# Transient build-up of hydration during oxide polishing

## Premises and conventions

I model an interlayer oxide film that is dry when polishing starts and takes up water through its polished surface. My premises are these.

1. The surface recedes into the film at a constant speed $V>0$ from $t=0$ on.
2. Water moves in the oxide by Fickian diffusion with a constant diffusivity $D$. It is neither consumed nor released by a reaction in the bulk, and the oxide does not swell.
3. The slurry holds the water concentration at the surface at a constant value $C_s$ for $t>0$.
4. The film is a half-space, laterally uniform, with $C=0$ everywhere at $t=0$ and $C\to0$ far below the surface.

The coordinate $z$ is fixed in the oxide, points into the film and starts at the initial surface. The surface is then at $z=Vt$, and the depth below the current surface is
$$x=z-Vt .$$
I use $\operatorname{erfc}(u)=1-\operatorname{erf}(u)=\frac{2}{\sqrt\pi}\int_u^\infty e^{-y^2}\,dy$.

## Step 1: the equation in the receding frame

In the oxide frame, Fick's second law reads $\partial_t C|_z=D\,\partial_z^2C$. At fixed $z$ the depth $x$ falls at the rate $V$, so the chain rule gives
$$\partial_t C|_z=\partial_t C|_x-V\,\partial_xC,\qquad \partial_z^2C=\partial_x^2C .$$
From here on, $C$ is a function of $x$ and $t$, and the problem is
$$\partial_tC=D\,\partial_x^2C+V\,\partial_xC,\qquad x>0,\ t>0,$$
$$C(0,t)=C_s,\qquad C(x,0)=0,\qquad C(x\to\infty,t)=0 .$$
The sign of the $V$ term says that, seen from the surface, oxide is carried towards smaller $x$. Removal therefore works against the inward diffusion of water.

## Step 2: removing the drift term

I write
$$C(x,t)=e^{-\alpha x-\beta t}\,w(x,t)$$
and choose $\alpha$ and $\beta$ so that $w$ obeys the plain diffusion equation. The derivatives are
$$\partial_tC=e^{-\alpha x-\beta t}(\partial_tw-\beta w),\qquad \partial_xC=e^{-\alpha x-\beta t}(\partial_xw-\alpha w),$$
$$\partial_x^2C=e^{-\alpha x-\beta t}(\partial_x^2w-2\alpha\,\partial_xw+\alpha^2w).$$
Inserting them and dividing by the exponential gives
$$\partial_tw=D\,\partial_x^2w+(V-2D\alpha)\,\partial_xw+(\beta+D\alpha^2-V\alpha)\,w .$$
The first bracket vanishes for $\alpha=V/(2D)$. Then $D\alpha^2-V\alpha=-V^2/(4D)$, so the second bracket vanishes for $\beta=V^2/(4D)$. What remains is
$$\partial_tw=D\,\partial_x^2w,\qquad w(x,0)=0,\qquad w(0,t)=g(t)=C_s\,e^{\beta t}.$$
The price of removing the drift is a surface value that grows in time.

## Step 3: superposing surface steps

For a surface value that steps from 0 to 1 at $t=0$, the diffusion equation has the solution
$$E(x,t)=\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$
It equals 1 at $x=0$ and tends to 0 as $t\to0^+$ at any $x>0$. Its time derivative is
$$k(x,t)=\partial_tE=\frac{x}{2\sqrt{\pi D}\,t^{3/2}}\,e^{-x^2/(4Dt)} .$$
The problem for $w$ is linear, so I build $g$ from an initial step $g(0)$ and later steps $g'(s)\,ds$:
$$w(x,t)=g(0)E(x,t)+\int_0^t g'(s)\,E(x,t-s)\,ds .$$
I integrate by parts. The boundary term at $s=t$ vanishes because $E(x,0^+)=0$, and the one at $s=0$ cancels $g(0)E(x,t)$. Since $\partial_sE(x,t-s)=-k(x,t-s)$, this leaves
$$w(x,t)=\int_0^t g(s)\,k(x,t-s)\,ds=C_s\int_0^t e^{\beta(t-\tau)}\,k(x,\tau)\,d\tau ,$$
with $\tau=t-s$ in the last form.

Returning to $C$, the factor $e^{-\beta t}$ cancels $e^{\beta t}$. The exponents that remain combine into a square:
$$-\frac{Vx}{2D}-\frac{V^2\tau}{4D}-\frac{x^2}{4D\tau}=-\frac{(x+V\tau)^2}{4D\tau}.$$
Hence
$$\frac{C(x,t)}{C_s}=\int_0^t\frac{x}{2\sqrt{\pi D}\,\tau^{3/2}}\exp\!\left[-\frac{(x+V\tau)^2}{4D\tau}\right]d\tau .$$
The integrand is positive for $x>0$, so the concentration at a fixed depth below the moving surface rises monotonically.

## Step 4: doing the integral

I define
$$a_\pm(\tau)=\frac{x\pm V\tau}{2\sqrt{D\tau}} .$$
Two facts are enough. First,
$$\frac{da_+}{d\tau}=-\frac{x-V\tau}{4\sqrt D\,\tau^{3/2}},\qquad \frac{da_-}{d\tau}=-\frac{x+V\tau}{4\sqrt D\,\tau^{3/2}} .$$
Second, $a_+^2-a_-^2=Vx/D$, so that $e^{-Vx/D}e^{-a_-^2}=e^{-a_+^2}$.

With $\frac{d}{d\tau}\operatorname{erfc}(a)=-\frac{2}{\sqrt\pi}e^{-a^2}\frac{da}{d\tau}$ I find
$$\frac{d}{d\tau}\,\frac12\left[\operatorname{erfc}(a_+)+e^{-Vx/D}\operatorname{erfc}(a_-)\right]
=\frac{e^{-a_+^2}}{\sqrt\pi}\,\frac{(x-V\tau)+(x+V\tau)}{4\sqrt D\,\tau^{3/2}}
=\frac{x\,e^{-a_+^2}}{2\sqrt{\pi D}\,\tau^{3/2}} .$$
This is the integrand of Step 3. At the lower limit $\tau\to0^+$ both $a_+$ and $a_-$ tend to $+\infty$ for $x>0$, so both complementary error functions vanish. The upper limit gives the result:
$$\boxed{\frac{C}{C_s}=\frac12\left[\operatorname{erfc}\!\left(\frac{x+Vt}{2\sqrt{Dt}}\right)+e^{-Vx/D}\operatorname{erfc}\!\left(\frac{x-Vt}{2\sqrt{Dt}}\right)\right]}$$

I check the conditions. At $x=0$ the bracket is $\operatorname{erfc}(u)+\operatorname{erfc}(-u)=2$ with $u=V\sqrt t/(2\sqrt D)$, so $C=C_s$. For $t\to0^+$ at $x>0$ the bracket vanishes, and for $x\to\infty$ at fixed $t$ it vanishes too. The maximum principle for bounded solutions on the half-line makes this the unique bounded solution.

## Step 5: the steady state and the approach to it

At fixed $x$ and $t\to\infty$, the first argument tends to $+\infty$ and the second to $-\infty$. The profile becomes
$$C_\infty(x)=C_s\,e^{-x/\ell},\qquad \ell=\frac DV .$$

The missing part is the integral of Step 3 taken from $t$ to $\infty$. In it I split the exponential again and use $e^{-V^2\tau/(4D)}\le e^{-V^2t/(4D)}$ for $\tau\ge t$. Since $\int_t^\infty k\,d\tau=1-E(x,t)=\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)$, I obtain
$$0\le\frac{C_\infty-C}{C_s}\le e^{-Vx/(2D)}\,e^{-t/t_s}\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad t_s=\frac{4D}{V^2}.$$
The time $4D/V^2$ thus enters as the constant of an exponential bound on the whole profile. During $t_s$ the surface recedes by $Vt_s=4\ell$, four steady decay lengths.

## Step 6: total water in the film

To attach a number to "reached", I follow the water held per unit area, $M(t)=\int_0^\infty C\,dx$. Integrating the equation of Step 1 over depth gives
$$\frac{dM}{dt}=-D\,\partial_xC(0,t)-VC_s .$$
The first term is the uptake from the slurry, and the second is the water carried off with the removed oxide. With $q=\sqrt{t/t_s}=V\sqrt t/(2\sqrt D)$, differentiating the boxed result at $x=0$ yields
$$-D\,\partial_xC(0,t)=C_s\left[\sqrt{\frac{D}{\pi t}}\,e^{-q^2}+\frac V2\,(1+\operatorname{erf}q)\right].$$
Because $\sqrt{D/t}=V/(2q)$, the balance becomes
$$\frac{dM}{dt}=\frac{VC_s}{2}\left[\frac{e^{-q^2}}{\sqrt\pi\,q}-\operatorname{erfc}q\right].$$
I now use $dt=(8D/V^2)\,q\,dq$, $M(0)=0$ and the steady content $M_\infty=\int_0^\infty C_\infty\,dx=C_sD/V$:
$$\frac{M}{M_\infty}=4\int_0^q\left[\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u\right]du .$$
The first part integrates to $\frac12\operatorname{erf}q$. For the second, integration by parts gives
$$\int_0^q u\operatorname{erfc}u\,du=\frac{q^2}{2}\operatorname{erfc}q-\frac{q\,e^{-q^2}}{2\sqrt\pi}+\frac14\operatorname{erf}q .$$
Therefore
$$\frac{M}{M_\infty}=\operatorname{erf}q-2q^2\operatorname{erfc}q+\frac{2q}{\sqrt\pi}\,e^{-q^2},\qquad q=\sqrt{t/t_s}.$$

At $t=t_s$ this ratio is 94.3 percent, whatever the values of $D$ and $V$. For large $q$ I insert
$$\operatorname{erfc}q=\frac{e^{-q^2}}{\sqrt\pi\,q}\left(1-\frac1{2q^2}+\frac3{4q^4}+O(q^{-6})\right)$$
and the leading terms cancel, leaving
$$1-\frac{M}{M_\infty}=\frac{e^{-t/t_s}}{\sqrt\pi\,(t/t_s)^{3/2}}\left[1+O(t_s/t)\right].$$
So $t_s$ is the exponential time constant of the late approach, and not merely a bound on it.

## Step 7: what the time scale means deep in the film

The content is weighted towards the surface, so I also follow the ratio $C/C_\infty$ at a chosen depth. Setting $t=x/V$ in the boxed result gives
$$\frac{C}{C_\infty}\bigg|_{t=x/V}=\frac12\left[1+e^{x/\ell}\operatorname{erfc}\sqrt{x/\ell}\right].$$
At $x=4\ell$ this time is $t_s$, and the ratio is 0.628. At greater depth $x/V$ exceeds $t_s$. The function $e^{s^2}\operatorname{erfc}s=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2sy}\,dy$ decreases with $s$, and $C$ rises with time. At $t_s$ the ratio is therefore smaller still for every $x>4\ell$. I thus read $t_s$ as the settling time of the hydrated layer as a whole, while the faint tail approaches its own steady value later.

## Illustration: high-rate ceria polishing of interlayer oxide

I take a removal rate of 10 nm/s and an assumed effective water diffusivity of 3 × 10⁻¹³ cm²/s in the oxide under the polished surface. The numbers below belong to this model film. The steady decay length and the settling time are
$$\ell=D/V,\qquad t_s=4D/V^2,$$
which come to 3 nm and 1.20 s. During the settling time 12 nm of oxide is removed.

The plot below shows the boxed profile at 0.1, 0.3 and 1 s together with the steady state, for $V$ = 10 nm/s and $D$ = 3 × 10⁻¹³ cm²/s. The water reaches deeper with time, and the profile approaches the steady exponential first near the surface and later at greater depth.

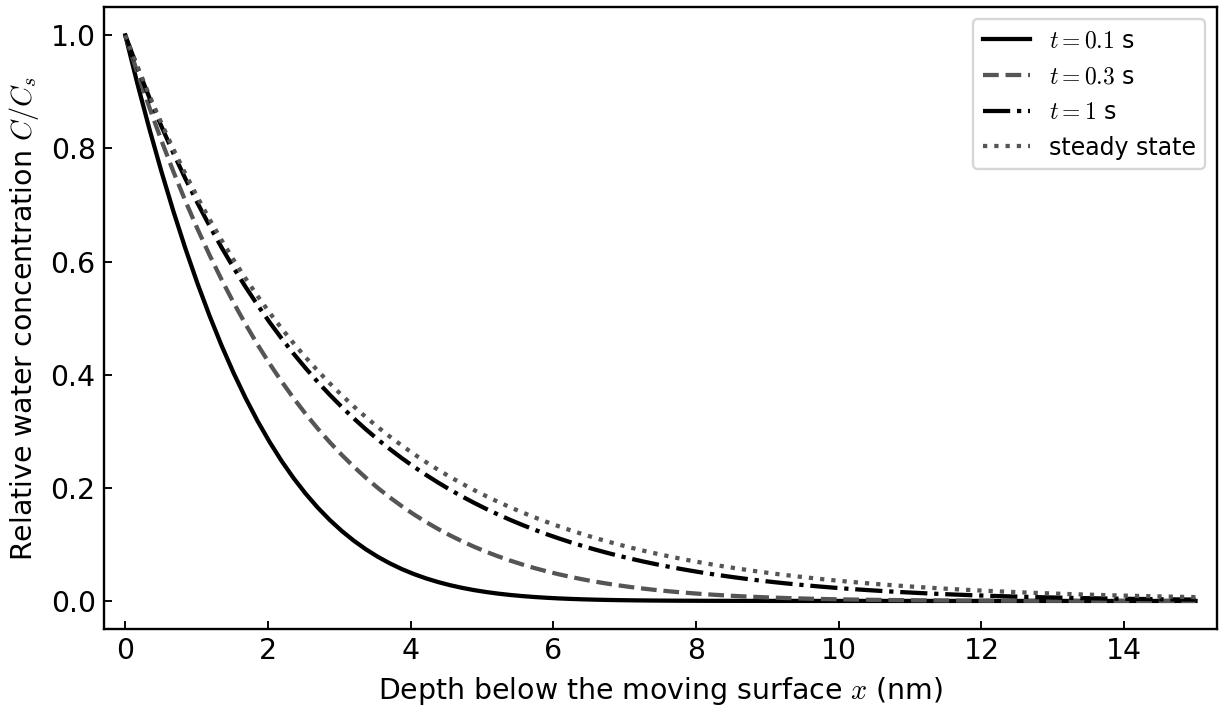

I evaluate the boxed profile at a depth of 5 nm below the moving surface, and the content from Step 6:

| Time (s) | Oxide removed (nm) | $C/C_s$ at the chosen depth | $M/M_\infty$ (percent) |
|---|---|---|---|
| 0.1 | 1 | 0.0168 | 50.3 |
| 0.3 | 3 | 0.0899 | 72.0 |
| 1 | 10 | 0.166 | 92.3 |
| 3 | 30 | 0.188 | 99.4 |
| steady state | – | 0.189 | 100 |

If I halve the removal rate at the same $D$, the decay length doubles to 6 nm and the settling time grows fourfold to 4.80 s. In this model a high removal rate therefore gives a thinner hydrated layer that settles sooner.